\section*{Question: why does a gas boundary layer add a linear term to the saturation law?}

Trimethylaluminium (TMA), dilute in nitrogen at a total pressure of 1~mbar, adsorbs on a flat surface until the surface is full. Between the well-mixed gas and the surface lies a stagnant layer of thickness $d$. At its outer edge the TMA number density is held at $n$. The diffusion coefficient of TMA in the gas is $D$, its mean thermal speed is $v$, and the full surface holds $N_s$ adsorbed molecules per area. The coverage $\theta$ is the adsorbed amount divided by $N_s$, with $\theta=0$ at $t=0$. A molecule that strikes the surface is captured with probability $\beta=\beta_0(1-\theta)$, where $0<\beta_0\le 1$. For quasi-steady diffusion I was given
\begin{equation}
\left(\frac{d}{D}-\frac{2}{v}\right)\theta+\frac{4}{v\beta_0}\ln\frac{1}{1-\theta}=\frac{n\,t}{N_s}.
\label{eq:result}
\end{equation}
How does this follow, and where does the $-2/v$ come from? I would like to see it reached in two different ways.

\section*{Answer}

The $-2/v$ appears because a net flux $J$ towards the surface makes the velocity distribution there lopsided: more molecules strike the surface than a gas at rest of the same density would deliver. The first route below gets this from a velocity integral and then solves a rate equation. The second follows molecules back and forth through the layer and then adds up waiting times.

Let $x$ run from the outer edge, $x=0$, to the surface, $x=d$. Fluxes towards the surface are positive, and $c(x)$ is the local TMA density, so $c(0)=n$.

\subsection*{Route 1: Fick's law, a velocity integral and a rate equation}

In the quasi-steady state $J$ does not depend on $x$. Fick's law $J=-D\,dc/dx$ then integrates to
\begin{equation}
c_s\equiv c(d)=n-\frac{Jd}{D}.
\label{eq:fick}
\end{equation}

Let $u$ be the velocity component towards the surface, $m$ the molecular mass and $\sigma^2=k_BT/m$. At the surface, take a Maxwellian with a correction linear in $u$:
\begin{equation}
f(u)=\frac{e^{-u^2/2\sigma^2}}{\sqrt{2\pi}\,\sigma}\left(c_s+\frac{J u}{\sigma^2}\right).
\label{eq:f}
\end{equation}
Its integral over all $u$ is $c_s$, and the integral of $uf$ is $J$, so it carries the right density and the right net flux. The molecules that strike the surface are those with $u>0$. Their flux is
\begin{equation}
\Gamma=\int_0^\infty u f(u)\,du=\frac{c_s\sigma}{\sqrt{2\pi}}+\frac{J}{2}=\frac{c_s v}{4}+\frac{J}{2},
\label{eq:gamma}
\end{equation}
because $v=\sqrt{8/\pi}\,\sigma$. The term $J/2$ is the half-range correction.

The surface captures the fraction $\beta$ of this flux, so $J=\beta\Gamma$. Solving for the density at the surface gives
\begin{equation}
c_s=J\left(\frac{4}{v\beta}-\frac{2}{v}\right).
\end{equation}
Insert this into \eqref{eq:fick} and collect the terms in $J$:
\begin{equation}
\frac{n}{J}=\frac{d}{D}-\frac{2}{v}+\frac{4}{v\beta}.
\label{eq:flux}
\end{equation}
Since $\beta\le 1$, the right-hand side is at least $d/D+2/v$. The flux therefore stays positive and finite, even when $d/D<2/v$.

Each captured molecule adds to the coverage, so $N_s\,d\theta/dt=J$. With $\beta=\beta_0(1-\theta)$,
\begin{equation}
\left[\frac{d}{D}-\frac{2}{v}+\frac{4}{v\beta_0(1-\theta)}\right]d\theta=\frac{n}{N_s}\,dt .
\end{equation}
Integration from $\theta=0$ at $t=0$ gives \eqref{eq:result}.

\subsection*{Route 2: two streams and a sum of waiting times}

Now split the gas at each plane into a stream $F(x)$ towards the surface and a stream $B(x)$ away from it, both counted as positive fluxes. Give each stream the velocity distribution of half a Maxwellian, with its own density. The mean normal speed in such a stream is $v/2$, hence
\begin{equation}
c=\frac{2}{v}(F+B),\qquad J=F-B.
\label{eq:streams}
\end{equation}

\textbf{Passing through a slab.} A slab of gas lets a molecule through with probability $\tau$ and sends it back with probability $1-\tau$, the same from either side. For two slabs in a row, sum over the number $k$ of round trips between them:
\begin{equation}
\tau_{12}=\tau_1\tau_2\sum_{k=0}^{\infty}\left[(1-\tau_1)(1-\tau_2)\right]^k=\frac{\tau_1\tau_2}{\tau_1+\tau_2-\tau_1\tau_2}.
\end{equation}
Taking the reciprocal shows that $\chi=1/\tau-1$ is additive: $\chi_{12}=\chi_1+\chi_2$. In a uniform gas a non-negative additive quantity is proportional to thickness, so a slab of thickness $\Delta$ has $\chi=\Delta/\ell$ with some length $\ell$.

\textbf{Linking $\ell$ to $D$.} Let $F_1$ enter the slab on the outer side, and let $F_2$ leave and $B_2$ enter on the surface side. Then $F_2=\tau F_1+(1-\tau)B_2$, and
\begin{equation}
J=F_2-B_2=\tau(F_1-B_2)=\tau(F_1-F_2+J),
\end{equation}
which gives $F_1-F_2=\chi J$. As $F-B$ is the same on both sides, $B$ falls by the same amount. By \eqref{eq:streams} the density falls by $4\chi J/v=4\Delta J/(v\ell)$. Fick's law calls this drop $J\Delta/D$, so $\ell=4D/v$, and the whole layer has $\chi=vd/(4D)$.

\textbf{Adding the surface.} Capture means $J=\beta F(d)$, so $F(d)=J/\beta$ and $F(0)=J(1/\beta+\chi)$. At the outer edge $B(0)=F(0)-J$, and therefore
\begin{equation}
n=\frac{2}{v}\left[2F(0)-J\right]=J\left(\frac{4}{v\beta}+\frac{d}{D}-\frac{2}{v}\right).
\label{eq:flux2}
\end{equation}
Here the $-2/v$ arises because the outgoing stream is weaker than the incoming one by $J$.

\textbf{Filling the sites one by one.} A surface of area $A$ has $N=N_sA$ places. When $k$ of them are filled, $\theta=k/N$, and captures occur at random at the rate $AJ_k$, with $J_k$ taken from \eqref{eq:flux2}. The mean wait for the next capture is $1/(AJ_k)$. The mean time to fill $\theta N$ places is
\begin{equation}
\langle t\rangle=\sum_{k=0}^{\theta N-1}\frac{1}{AJ_k}
=\frac{N_s}{n}\left[\left(\frac{d}{D}-\frac{2}{v}\right)\theta+\frac{4}{v\beta_0}\sum_{k=0}^{\theta N-1}\frac{1}{N-k}\right].
\end{equation}
The last sum is a Riemann sum for $\int_0^\theta dy/(1-y)$ and tends to $\ln[1/(1-\theta)]$ as $N\to\infty$. The waits are independent and exponentially distributed, so the variance of their sum is $\sum_k 1/(AJ_k)^2$. Since $J_k$ falls as the surface fills, this is at most $N_s\theta/[A\,J(\theta)^2]$. For fixed $\theta<1$ it vanishes as $A\to\infty$. The filling time then equals its mean, which is \eqref{eq:result}.

\subsection*{What each route assumes}

\textbf{Both routes} take TMA to be dilute, the gas in the layer to be at rest and at uniform temperature, and $n$, $D$ and $d$ to be constant. The density profile adjusts to the current coverage without delay. The coverage is laterally uniform, adsorption is irreversible, and $\beta$ does not depend on the velocity of the arriving molecule.

\textbf{Route 1} also assumes that Fick's law and the linear form \eqref{eq:f} hold right up to the surface, and that the coverage is a continuous variable.

\textbf{Route 2} replaces \eqref{eq:f} by two half-Maxwellian streams. Molecules leaving a slab or the surface must have that distribution whatever their earlier path, so that $\tau$ can be reused at each pass. It also assumes random, independent captures on a large surface.

\subsection*{A worked model case}

Take 100~Pa (1~mbar), 473~K, a TMA mole fraction of 0.001 and monomers of mass 72.09~amu. The ideal-gas law gives $n$, and the mean speed is $v=\sqrt{8k_BT/(\pi m)}=$ 373~m/s. The remaining parameters are assumed: $d=$ 5~mm, $D=$ 200~cm$^2$/s, $\beta_0=$ 0.1 and $N_s=$ 4~nm$^{-2}$.

Equation \eqref{eq:result} then gives 192~ms to reach $\theta=$ 0.99. Dropping the $-2/v$ would lengthen this by 1.39~ms. In \eqref{eq:flux} the constant part $d/D-2/v$ equals the coverage-dependent part at
\begin{equation}
\theta_*=1-\frac{4}{\beta_0\,(vd/D-2)},
\end{equation}
which is 0.561 here. Below $\theta_*$ the constant part is the larger one; above it, the surface term is.

The linear term of \eqref{eq:result} contributes more to the filling time than the logarithmic term up to $\theta=$ 0.86, and less beyond it. The plot shows both contributions and their sum against coverage, with $d=$ 5~mm, $D=$ 200~cm$^2$/s, $\beta_0=$ 0.1, $N_s=$ 4~nm$^{-2}$ and the gas conditions above held fixed. At $\theta_*$ the two contributions rise equally steeply, so the lead of the linear term is greatest there.

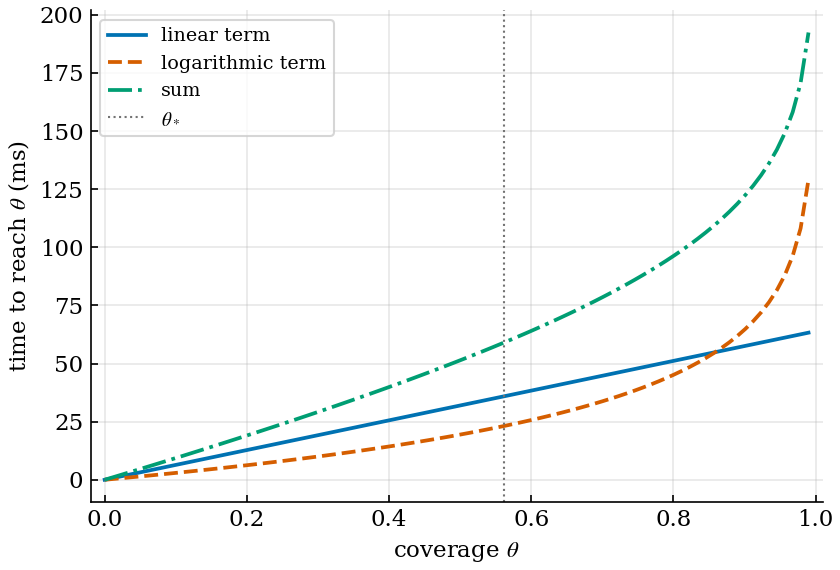

The quasi-steady premise can be checked with the same numbers. The diffusion time $d^2/D$ is 1.25~ms, shorter than the filling time, and the layer stores at most $nd$ molecules per area, which is 0.0191 of $N_s$.